\textbf{Student:} You want a scattering time from one absorptance and one sheet resistance. What are the data?

\textbf{Lecturer:} They are made for this exercise and rounded as readings are. An In$_2$O$_3$:H film has $R_s=30.0\pm0.3\ \Omega$ per square. At vacuum wavelength $\lambda=1100$ nm its refractive index is $n_r=1.70\pm0.03$, and its single-pass absorptance, with reflections removed, is $A=(1.9\pm0.1)\%$. The errors are independent standard uncertainties; $\lambda$ is taken as free of error. Find $\tau$ and the sheet Drude weight $D=Nde^2/m^*$, where $N$ is the carrier density, $d$ the thickness and $m^*$ the effective mass.

\textbf{Student:} Through which model?

\textbf{Lecturer:} A uniform, nonmagnetic Drude film with one $\tau$ for direct current and light, and no interband absorption. In SI units, with fields varying as $e^{-i\omega t}$,
\begin{equation}
\sigma=\frac{\sigma_0}{1-i\omega\tau},\quad \sigma_0=\frac{Ne^2\tau}{m^*},\quad \mathrm{Re}\,\sigma=\frac{\sigma_0}{1+\omega^2\tau^2}.
\end{equation}
The complex index obeys $(n_r+i\kappa)^2=\varepsilon_b+i\sigma/(\varepsilon_0\omega)$ with real background $\varepsilon_b$. Its imaginary part gives $2n_r\kappa=\mathrm{Re}\,\sigma/(\varepsilon_0\omega)$. Hence $\alpha=2\omega\kappa/c=Z_0\,\mathrm{Re}\,\sigma/n_r$, where $Z_0=1/(\varepsilon_0c)$. Since $R_s=1/(\sigma_0d)$,
\begin{equation}
\alpha d=\frac{Z_0}{n_rR_s(1+\omega^2\tau^2)}.
\end{equation}
For $\alpha d\ll1$ and $\omega\tau\gg1$, $A=1-e^{-\alpha d}$ becomes
\begin{equation}
A\simeq\frac{Z_0}{n_rR_s\omega^2\tau^2}.
\end{equation}

\textbf{Student:} I object. More carriers must absorb more, yet $N$ is missing.

\textbf{Lecturer:} At fixed $d$, $\tau$, $m^*$ and $n_r$ they do. Here $R_s$ is fixed instead, and $D=1/(R_s\tau)$. Doubling $N$ at the same $\tau$ and $m^*$ therefore halves $d$, and at fixed $n_r$ the absorptance stays put. So the data yield $D$, but not $N$ by itself. Inverting,
\begin{equation}
\tau=\frac{1}{\omega}\sqrt{\frac{Z_0}{n_rR_sA}},\qquad D=\frac{1}{R_s\tau}.
\end{equation}
With $\omega=2\pi c/\lambda$, this gives $\omega\tau=19.7$, $\tau=11.5$ fs and $D=2.89\ \Omega^{-1}\,\mathrm{ps}^{-1}$.

\textbf{Student:} You dropped the 1 and linearised the exponential. Does that spoil the answer?

\textbf{Lecturer:} Keep both:
\begin{equation}
\omega\tau=\sqrt{-\frac{Z_0}{n_rR_s\ln(1-A)}-1}.
\end{equation}
This lowers $\tau$ by 0.070 fs, less than the data error we now derive.

Dropping the 1 and linearising the exponential can be checked on the absorptance itself, plotted against $\omega\tau$ with and without these two steps, at fixed $n_r=1.70$ and $R_s=30.0\ \Omega$ per square. The two curves merge at large $\omega\tau$ and nearly coincide where they cross the measured $A=1.9\%$. Towards $\omega\tau=1$ they part: the approximation climbs past total absorption, which the full expression never exceeds.

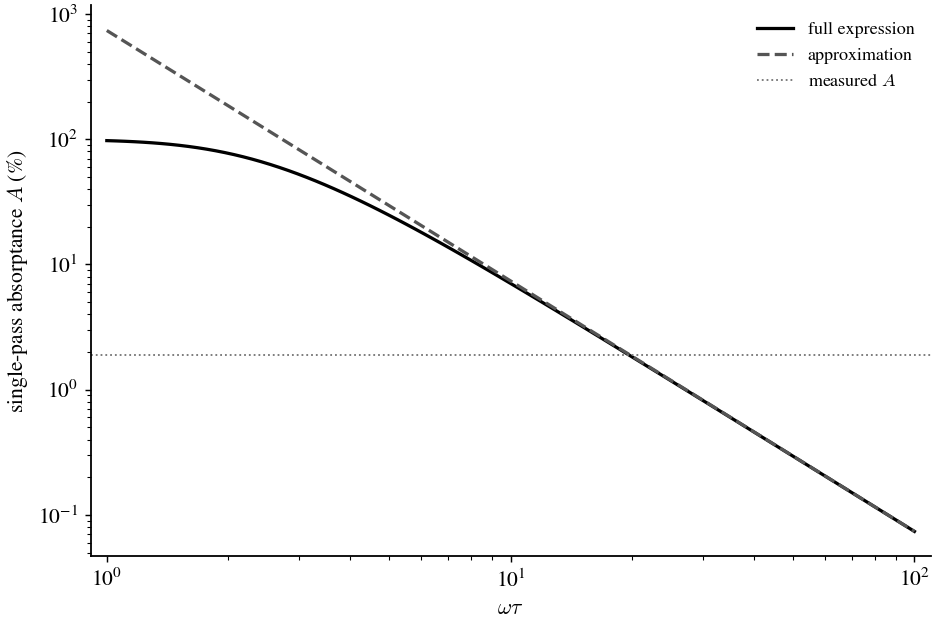

\textbf{Student:} $D$ uses $R_s$ twice, so its relative error must be larger than that of $\tau$.

\textbf{Lecturer:} Differentiate the logarithms:
\begin{equation}
\frac{\delta\tau}{\tau}=-\frac12\left(\frac{\delta A}{A}+\frac{\delta R_s}{R_s}+\frac{\delta n_r}{n_r}\right),\quad
\frac{\delta D}{D}=\frac12\left(\frac{\delta A}{A}-\frac{\delta R_s}{R_s}+\frac{\delta n_r}{n_r}\right).
\end{equation}
Let $r_A$, $r_R$, $r_n$ be the relative standard uncertainties. To first order, both results have
\begin{equation}
r=\frac12\sqrt{r_A^2+r_R^2+r_n^2}=2.8\%.
\end{equation}
Thus $\tau=11.5\pm0.32$ fs and $D=2.89\pm0.082\ \Omega^{-1}\,\mathrm{ps}^{-1}$.

\textbf{Student:} Then the product $\tau D$ is uncertain by $\sqrt2\,r$.

\textbf{Lecturer:} That would need independent errors. Theirs have the correlation coefficient
\begin{equation}
\rho=\frac{r_R^2-r_A^2-r_n^2}{r_A^2+r_R^2+r_n^2}=-0.94.
\end{equation}
The relative variance of the product is $2r^2(1+\rho)=r_R^2$. Its uncertainty is 1.0\%, that of $R_s$ alone, as $\tau D=1/R_s$ requires.